\section*{Exponential taper as the optimum wire shape}

\subsection*{Statement}

A resistive line of length $L$ connects a driver to a capacitive load. The coordinate $x$ is the distance from the load, so that the load sits at $x=0$ and the driver at $x=L$. The line has sheet resistance $r_s$ (ohms per square), capacitance $c_a$ per unit area and a width $w(x)$ that may be chosen freely. The driver is a step voltage source behind a resistance $R_d$, and the load is a capacitance $C_L$. All five parameters $L$, $r_s$, $c_a$, $R_d$, $C_L$ are positive.

Among all admissible widths, the Elmore delay from source to load is smallest for
\begin{equation}
w(x)=\frac{2W C_L}{c_a L}\,\exp\!\left(\frac{2Wx}{L}\right),
\label{eq:taper}
\end{equation}
where $W$ is the positive solution of
\begin{equation}
W e^{W}=z,\qquad z=\frac{L}{2}\sqrt{\frac{r_s c_a}{R_d C_L}} .
\label{eq:W}
\end{equation}
The smallest delay is
\begin{equation}
T_{\min}=R_d C_L\,(1+2W)\,e^{2W}.
\label{eq:Tmin}
\end{equation}
The function $We^{W}$ rises continuously from zero to infinity for $W\ge 0$, so \eqref{eq:W} has one positive solution for each $z>0$. It is the principal branch of the Lambert function at $z$.

\subsection*{Premises}

\begin{enumerate}
\item Current flows along the line, and the potential is uniform across its width. A piece of length $dx$ then has resistance $r_s\,dx/w(x)$.
\item Fringe capacitance is left out. The same piece has capacitance $c_a w(x)\,dx$ to a grounded plane.
\item Inductance and leakage to ground are left out, and $r_s$, $c_a$, $R_d$, $C_L$ are constants.
\item A width is admissible if it is piecewise continuous on $[0,L]$ and has a positive lower bound. No further limit is placed on it.
\item The line and load are uncharged before the source steps from $0$ to $V_0$ at $t=0$. With $v(x,t)$ the voltage on the line, the Elmore delay is defined as
\begin{equation}
T=\int_0^\infty\left[1-\frac{v(0,t)}{V_0}\right]dt .
\label{eq:def}
\end{equation}
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the delay as a functional of the width.}
Let $i(x,t)$ be the current towards the load. Charge conservation states that the charge which has passed the point $x$ by time $t$ is stored between that point and the load:
\begin{equation}
\int_0^t i(x,t')\,dt'=C_L v(0,t)+\int_0^x c_a w(y)\,v(y,t)\,dy .
\label{eq:charge}
\end{equation}
Ohm's law along the path from source to load gives
\begin{equation}
V_0-v(0,t)=R_d\,i(L,t)+\int_0^L\frac{r_s}{w(x)}\,i(x,t)\,dx .
\label{eq:ohm}
\end{equation}
Integrate \eqref{eq:ohm} from time $0$ to $t$ and insert \eqref{eq:charge} on the right. The voltages stay between $0$ and $V_0$ by the maximum principle for the diffusion equation. They tend to $V_0$ as $t\to\infty$, because there is no steady current path to ground. The limit may therefore be taken under the integrals over position, by dominated convergence. In this limit the right side of \eqref{eq:charge} becomes $V_0\,q(x)$, with the downstream capacitance
\begin{equation}
q(x)=C_L+c_a\int_0^x w(y)\,dy .
\label{eq:q}
\end{equation}
Division by $V_0$ yields
\begin{equation}
T=R_d\,q(L)+\int_0^L\frac{r_s}{w(x)}\,q(x)\,dx .
\label{eq:elmore}
\end{equation}
Each resistance is multiplied by the capacitance that is charged through it.

\paragraph{Step 2: a logarithmic variable.}
Equation \eqref{eq:q} gives $q'(x)=c_a w(x)$ wherever $w$ is continuous, and $q(0)=C_L$. Define
\begin{equation}
u(x)=\ln\frac{q(x)}{C_L},\qquad u(0)=0,\qquad u'(x)=\frac{q'(x)}{q(x)}=\frac{c_a w(x)}{q(x)}>0 .
\label{eq:u}
\end{equation}
The factor in the integral of \eqref{eq:elmore} is then $q/w=c_a/u'$. With $U=u(L)>0$ the delay becomes
\begin{equation}
T=R_d C_L e^{U}+r_s c_a\int_0^L\frac{dx}{u'(x)} .
\label{eq:Tu}
\end{equation}
The first term depends on the end value $U$ alone. The shape of the line between its ends enters through the second term.

\paragraph{Step 3: the best shape for a fixed end value.}
The Cauchy--Schwarz inequality, applied to $\sqrt{u'}$ and $1/\sqrt{u'}$, states
\begin{equation}
L^2=\left(\int_0^L\sqrt{u'}\,\frac{1}{\sqrt{u'}}\,dx\right)^{2}\le\int_0^L u'\,dx\int_0^L\frac{dx}{u'}=U\int_0^L\frac{dx}{u'} .
\label{eq:cs}
\end{equation}
Hence
\begin{equation}
T\ge f(U),\qquad f(U)=R_d C_L e^{U}+\frac{r_s c_a L^2}{U} .
\label{eq:bound}
\end{equation}
Equality holds when the two functions are proportional, which means that $u'$ is constant. Since $u(0)=0$ and $u(L)=U$, this gives $u(x)=Ux/L$ and $q(x)=C_L e^{Ux/L}$. The width follows from $w=q'/c_a$:
\begin{equation}
w(x)=\frac{U C_L}{c_a L}\,e^{Ux/L} .
\label{eq:wU}
\end{equation}

\paragraph{Step 4: the best end value.}
The function $f$ tends to infinity for $U\to 0$ and for $U\to\infty$. Its second derivative,
\begin{equation}
f''(U)=R_d C_L e^{U}+\frac{2r_s c_a L^2}{U^3},
\end{equation}
is positive, so $f$ has one minimum, located where $f'(U)=0$:
\begin{equation}
R_d C_L e^{U}=\frac{r_s c_a L^2}{U^2}
\quad\Longleftrightarrow\quad
U^2e^{U}=\frac{r_s c_a L^2}{R_d C_L}=4z^2 .
\label{eq:stat}
\end{equation}
The positive square root is $\tfrac{U}{2}\,e^{U/2}=z$. Setting $U=2W$ turns this into \eqref{eq:W} and turns \eqref{eq:wU} into \eqref{eq:taper}. By \eqref{eq:stat} the second term of $f$ equals $U R_d C_L e^{U}$, so the minimum of $f$ is $R_dC_L(1+U)e^{U}$, which is \eqref{eq:Tmin}.

The bound \eqref{eq:bound} holds for every admissible width, and the taper attains its lowest value. The minimum is therefore global. It is also unique, up to the values of $w$ at isolated points, because equality in \eqref{eq:cs} requires constant $u'$ and $f$ has a single minimum. \hfill$\square$

\subsection*{Consequences}

\paragraph{Width and slope at the driver.}
Setting $x=L$ in \eqref{eq:taper} and eliminating $C_Le^{2W}$ with \eqref{eq:stat} gives
\begin{equation}
w(L)=\frac{r_s L}{2W R_d},\qquad
w'(L)=\frac{2W}{L}\,w(L)=\frac{r_s}{R_d} .
\label{eq:slope}
\end{equation}
The slope $w'(x)$ increases with $x$, so its largest value is $r_s/R_d$. This value does not depend on the length, the load or the capacitance per area.

\paragraph{Total resistance and capacitance.}
The capacitance of the line is $C_w=q(L)-C_L$. Its resistance is the integral of $r_s/w$, evaluated with \eqref{eq:taper} and \eqref{eq:stat}:
\begin{equation}
R_w=\frac{r_sc_aL^2}{4W^2C_L}\left(1-e^{-2W}\right)=R_d\left(e^{2W}-1\right),\qquad
C_w=C_L\left(e^{2W}-1\right).
\label{eq:RC}
\end{equation}
The optimum line thus has $R_w/R_d=C_w/C_L$.

\paragraph{Comparison with the best uniform line.}
For constant width, \eqref{eq:elmore} becomes
\begin{equation}
T(w)=R_dC_L+R_dc_aL\,w+\frac{r_sLC_L}{w}+\frac{r_sc_aL^2}{2} .
\end{equation}
The two terms that depend on $w$ have a fixed product, so their sum is smallest when they are equal. This fixes the best uniform width $w_u$ and its delay $T_u$:
\begin{equation}
w_u=\sqrt{\frac{r_sC_L}{R_dc_a}},\qquad
T_u=R_dC_L\left(1+4z+2z^2\right).
\label{eq:uniform}
\end{equation}
By \eqref{eq:W}, $w_u=2zC_L/(c_aL)=2We^{W}C_L/(c_aL)$. This is the width of the taper at its midpoint, so \eqref{eq:taper} can also be written
\begin{equation}
w(x)=w_u\exp\!\left[W\left(\frac{2x}{L}-1\right)\right].
\label{eq:sym}
\end{equation}

The uniform line has capacitance $2zC_L$ and resistance $2zR_d$. Comparison with \eqref{eq:RC} shows that the taper exceeds both by the same factor,
\begin{equation}
\frac{e^{2W}-1}{2We^{W}}=\frac{\sinh W}{W}>1 .
\label{eq:factor}
\end{equation}
The taper occupies more area and has more resistance, yet its delay is smaller. The gain must come from the delay of the line resistance charging the line's own capacitance. For the taper this part is
\begin{equation}
T_{\mathrm{self}}=r_sc_a\frac{L^2}{2W}-R_wC_L=R_dC_L\left[(2W-1)e^{2W}+1\right],
\label{eq:self}
\end{equation}
and for the uniform line it is $2z^2R_dC_L$. The taper places the narrow, resistive part near the load, where little capacitance lies downstream.

\paragraph{Short and long lines.}
Insert $z=We^{W}$ into $T_u$ and expand the difference in powers of $W$. The terms of orders zero, one and two cancel, and $W=z+O(z^2)$ then gives
\begin{equation}
\frac{T_u-T_{\min}}{R_dC_L}=\frac{2}{3}\,z^3+O(z^4)\qquad(z\to0).
\label{eq:small}
\end{equation}
In the opposite limit,
\begin{equation}
\frac{T_u}{T_{\min}}=\frac{e^{-2W}+4We^{-W}+2W^2}{1+2W}\sim W\qquad(z\to\infty),
\label{eq:large}
\end{equation}
so the advantage of the taper grows without bound as $z$ increases.

The plot below shows both delays in units of $R_dC_L$, in which they depend on $z$ alone. The curves nearly coincide for small $z$ and separate as $z$ increases, with the taper always the faster line.

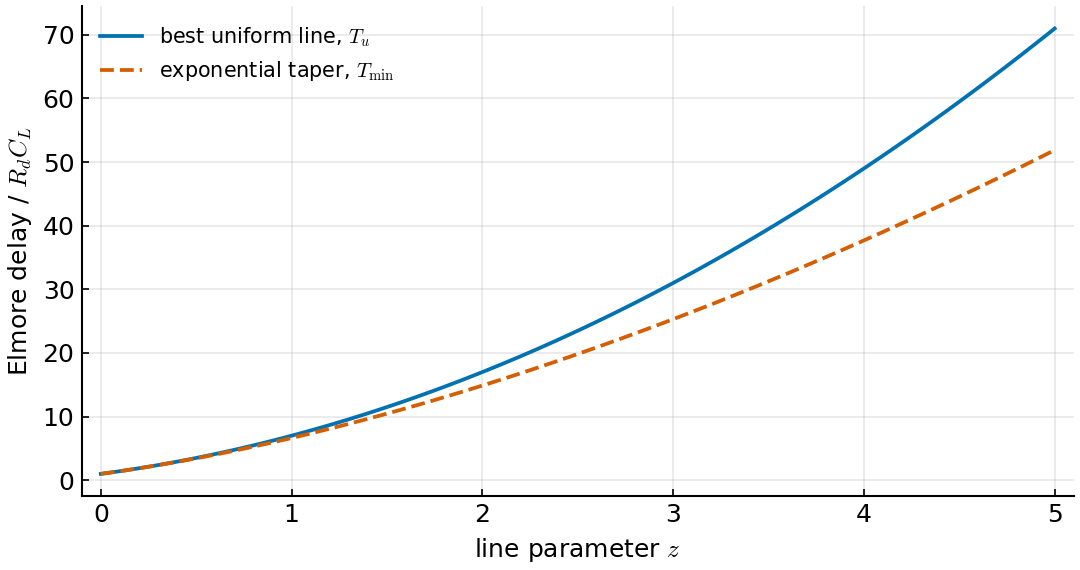

\subsection*{Illustration: a polysilicon line with high sheet resistance}

Consider a model polysilicon line of length $L=500\ \mu\mathrm{m}$. Its assumed parameters are a sheet resistance $r_s=200\ \Omega$ per square, a capacitance $c_a=0.1\ \mathrm{fF}/\mu\mathrm{m}^2$, a driver resistance $R_d=4000\ \Omega$ and a load $C_L=50\ \mathrm{fF}$. The results below belong to this model.

Equation \eqref{eq:W} gives $z=2.50$ and $W=0.959$. By \eqref{eq:taper} the width is $1.92\ \mu\mathrm{m}$ at the load, $5\ \mu\mathrm{m}$ at the midpoint and $13.0\ \mu\mathrm{m}$ at the driver. The midpoint value is also the best uniform width. The largest slope is $r_s/R_d=0.0500$.

The delay \eqref{eq:elmore} splits into three parts: the driver resistance charging line and load, the line resistance charging the load, and the line resistance charging the line itself.

\begin{center}
\begin{tabular}{lcc}
\hline
Part of the delay (ns) & Taper & Best uniform line\\
\hline
$R_d(C_w+C_L)$ & 1.36 & 1.20\\
$R_wC_L$ & 1.16 & 1\\
Line charging itself & 1.45 & 2.50\\
\hline
Total & 3.97 & 4.70\\
\hline
\end{tabular}
\end{center}

The first two parts are larger for the taper, by \eqref{eq:factor}, and the third is smaller. In total the taper lowers the Elmore delay of the best uniform line by 15.6 percent, while its area is larger by the factor $\sinh W/W=1.16$.